Dear colleague,

The highest voltage at which a gate oxide meets a lifetime requirement follows from one stress result once four conversions are made: in voltage, temperature, area and percentile. I derive it here from stated premises and then work it through for a small sensor controller that is never switched off.

\textbf{Conventions.} The subscript $s$ marks the stress test and $u$ marks use. $V$ is the magnitude of the constant voltage across the oxide, $T$ the absolute temperature, $A$ the oxide area, $k_B$ the Boltzmann constant and $\ln$ the natural logarithm. Time runs from the first application of the voltage. The requirement is that at time $t_L$ the expected failed fraction is at most $F$, with $0<F<1$.

\textbf{Premises.}
\begin{enumerate}
\item An oxide fails at its first breakdown, wherever in its area that occurs.
\item At equal $V$ and $T$, disjoint pieces of oxide break down independently, and the survival probability of a piece depends on its area and on time alone.
\item At the test area $A_s$ the time to breakdown follows a Weibull distribution, whose slope $b>0$ is the same at all voltages and temperatures considered.
\item At fixed area the Weibull scale life is proportional to $V^{-n}\exp(E/k_BT)$, with constants $n>0$ and $E>0$.
\item Voltage and temperature are constant during the test, and constant during use.
\end{enumerate}

\textbf{Step 1: the meaning of the scale life.} By premise 3, the probability that an oxide of area $A_s$ survives to time $t$ is
\begin{equation}
S(t;A_s)=\exp\left[-\left(\frac{t}{\eta}\right)^{b}\right].
\label{eq:weibull}
\end{equation}
Setting $t=\eta$ gives a failed fraction $1-e^{-1}$, which is 63.2\%. The scale life $\eta$ is therefore the time by which that percentage has failed, whatever the value of $b$. Its value in the stress test is $\eta_s$.

\textbf{Step 2: voltage and temperature.} Keep the area at $A_s$ and move from $(V_s,T_s)$ to $(V,T_u)$. Call the new scale life $\eta'$. The unknown prefactor in premise 4 is common to both conditions and cancels in their ratio:
\begin{equation}
\frac{\eta'}{\eta_s}
=\frac{V^{-n}\exp(E/k_BT_u)}{V_s^{-n}\exp(E/k_BT_s)}
=\left(\frac{V_s}{V}\right)^{n}
\exp\left[\frac{E}{k_B}\left(\frac1{T_u}-\frac1{T_s}\right)\right].
\label{eq:acceleration}
\end{equation}
The sign in the exponent can be read directly: if use is cooler than stress, $1/T_u>1/T_s$, the exponential exceeds one and the life is longer.

\textbf{Step 3: area.} Suppose first that $A_u/A_s=p/q$ with positive integers $p$ and $q$. Then both areas consist of equal pieces of size $a=A_s/q$, with $q$ pieces in the test oxide and $p$ in the product. By premise 1 an oxide survives if every piece survives, and by premise 2 the probabilities multiply:
\begin{equation}
S(t;A_s)=S(t;a)^{q},\qquad S(t;A_u)=S(t;a)^{p}.
\end{equation}
Eliminating $S(t;a)$ gives
\begin{equation}
S(t;A_u)=S(t;A_s)^{A_u/A_s}.
\label{eq:area}
\end{equation}
For an irrational ratio, enclose it between two rational ones, $r_1<A_u/A_s<r_2$. A larger oxide contains a smaller one and cannot have the higher survival probability, so
\begin{equation}
S(t;A_s)^{r_2}\le S(t;A_u)\le S(t;A_s)^{r_1}.
\end{equation}
Letting $r_1$ and $r_2$ approach $A_u/A_s$ closes the gap, and \eqref{eq:area} holds for every positive ratio.

Now insert \eqref{eq:weibull} with $\eta=\eta'$ into \eqref{eq:area}:
\begin{equation}
S(t;A_u)=\exp\left[-\frac{A_u}{A_s}\left(\frac{t}{\eta'}\right)^{b}\right]
=\exp\left[-\left(\frac{t}{\eta_u}\right)^{b}\right],
\qquad
\eta_u=\eta'\left(\frac{A_s}{A_u}\right)^{1/b}.
\label{eq:etau}
\end{equation}
The product thus has the same Weibull slope as the test oxide. The power $1/b$ arises because the area multiplies $(t/\eta')^b$, whereas the scale life divides the time inside that power.

\textbf{Step 4: percentile.} The requirement reads $1-S(t_L;A_u)\le F$, or
\begin{equation}
\exp\left[-\left(\frac{t_L}{\eta_u}\right)^{b}\right]\ge 1-F.
\end{equation}
Both sides are positive and the logarithm is increasing. Taking it and changing the sign reverses the inequality:
\begin{equation}
\left(\frac{t_L}{\eta_u}\right)^{b}\le -\ln(1-F).
\end{equation}
The right-hand side is positive because $0<F<1$. Raising both sides to the positive power $1/b$ keeps the order, so
\begin{equation}
t_L\le \eta_u\left[-\ln(1-F)\right]^{1/b}.
\label{eq:percentile}
\end{equation}

\textbf{Step 5: solving for the voltage.} Substitute \eqref{eq:acceleration} and \eqref{eq:etau} into \eqref{eq:percentile}, then multiply by $(V/V_s)^n/t_L$, which is positive:
\begin{equation}
\left(\frac{V}{V_s}\right)^{n}\le
\frac{\eta_s}{t_L}\left(\frac{A_s}{A_u}\right)^{1/b}
\left[-\ln(1-F)\right]^{1/b}
\exp\left[\frac{E}{k_B}\left(\frac1{T_u}-\frac1{T_s}\right)\right].
\end{equation}
Since $n>0$, the $n$th root preserves the inequality. The allowed voltages are those with $V\le V_{\max}$, where
\begin{equation}
V_{\max}=V_s\left\{
\frac{\eta_s}{t_L}\left(\frac{A_s}{A_u}\right)^{1/b}
\left[-\ln(1-F)\right]^{1/b}
\exp\left[\frac{E}{k_B}\left(\frac1{T_u}-\frac1{T_s}\right)\right]
\right\}^{1/n}.
\label{eq:vmax}
\end{equation}
This is the result. It requires the premises to hold, with the same $n$, $E$ and $b$, at both the stress condition and the use condition.

\textbf{Step 6: what each requirement costs.} The logarithm of \eqref{eq:vmax} turns the product into a sum:
\begin{equation}
n\ln\frac{V_s}{V_{\max}}=
\underbrace{\ln\frac{t_L}{\eta_s}}_{L_t}
+\underbrace{\frac1b\ln\frac{A_u}{A_s}}_{L_A}
+\underbrace{\frac1b\ln\frac{1}{-\ln(1-F)}}_{L_F}
-\underbrace{\frac{E}{k_B}\left(\frac1{T_u}-\frac1{T_s}\right)}_{L_T}.
\label{eq:budget}
\end{equation}
Differentiating with the other quantities fixed gives
\begin{equation}
\frac{\partial\ln V_{\max}}{\partial\ln t_L}=-\frac1n,\qquad
\frac{\partial\ln V_{\max}}{\partial\ln A_u}=-\frac1{nb},\qquad
\frac{\partial\ln V_{\max}}{\partial T_u}=-\frac{E}{nk_BT_u^{2}}.
\end{equation}
A longer life, a larger area and a hotter product each lower the permitted voltage. Area and percentile enter through the single combination $A_u/[-\ln(1-F)]$, so multiplying $A_u$ and $-\ln(1-F)$ by the same factor leaves $V_{\max}$ unchanged.

The failed fraction at a chosen supply voltage $V$ also follows. By \eqref{eq:acceleration} and \eqref{eq:etau}, $(t_L/\eta_u)^b$ is proportional to $V^{nb}$, and at $V_{\max}$ it equals $-\ln(1-F)$. Hence
\begin{equation}
1-S(t_L;A_u)=1-(1-F)^{(V/V_{\max})^{nb}}.
\label{eq:fraction}
\end{equation}

\textbf{Illustration: an always-on sensor controller.} The controller has 0.001 cm$^2$ of gate oxide at 40 $^\circ$C, which is 313.15 K. We require that at most 0.01\% of the controllers fail within 10 years of 365.25 days each. Because the controller is always on, all of this time counts as time under voltage. I treat all its oxide as being at the same voltage.

The stress data and model constants are assumed values for a model gate oxide:
\begin{itemize}
\item stress voltage $V_s=$ 2.4 V and stress temperature 125 $^\circ$C, or 398.15 K;
\item test area $A_s=$ 0.00001 cm$^2$ and scale life $\eta_s=$ 2000 s;
\item voltage exponent $n=$ 40, activation energy $E=$ 0.6 eV and Weibull slope $b=$ 1.2.
\end{itemize}

The four terms of \eqref{eq:budget} are then:
\begin{center}
\begin{tabular}{lll}
Term & Conversion & Value\\
\hline
$L_t$ & stress life to required life & 11.97\\
$L_A$ & test area to product area & 3.84\\
$L_F$ & scale life to allowed percentile & 7.68\\
$L_T$ & stress temperature to use temperature & 4.75
\end{tabular}
\end{center}
The first three are added and the last is subtracted, giving 18.74. Dividing by $n$ gives $\ln(V_s/V_{\max})=$ 0.468, and therefore
\begin{equation}
V_{\max}=1.50\ \mathrm{V}.
\end{equation}
This lies below the stress voltage, so the model constants must hold from $V_s$ down to this value and from the stress temperature down to the use temperature.

A supply of 1.4 V is below the limit. Equation \eqref{eq:fraction} gives it an expected failed fraction of 3.4 per million after 10 years, against the allowed 100 per million. These voltages and fractions belong to the assumed model oxide; with your own stress data, \eqref{eq:vmax} gives the limit for your oxide under the same premises.

The expected failed fraction after 10 years, in controllers per million, is plotted on a logarithmic scale against the supply voltage $V$, with the oxide area held at 0.001 cm$^2$, the temperature at 40 $^\circ$C and the stress data and model constants as listed above. It rises steeply with voltage and meets the allowed level at $V_{\max}$; the chosen supply of 1.4 V lies to the left of this crossing.

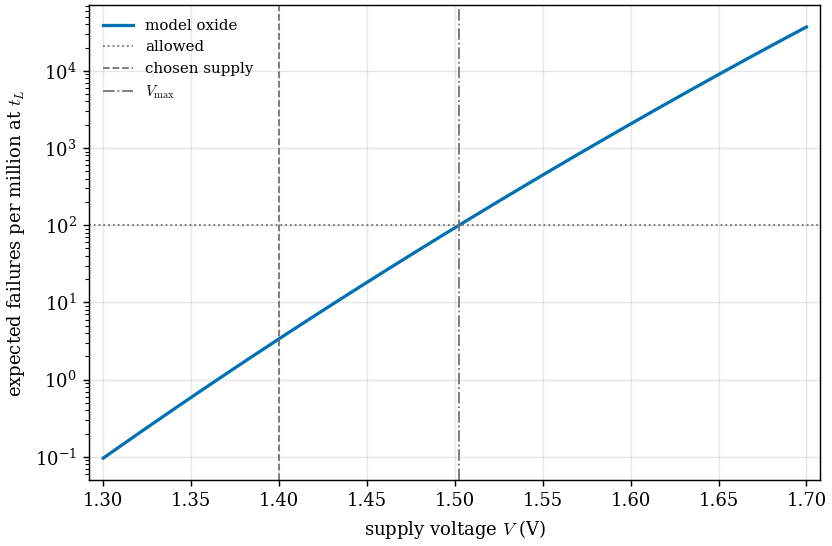

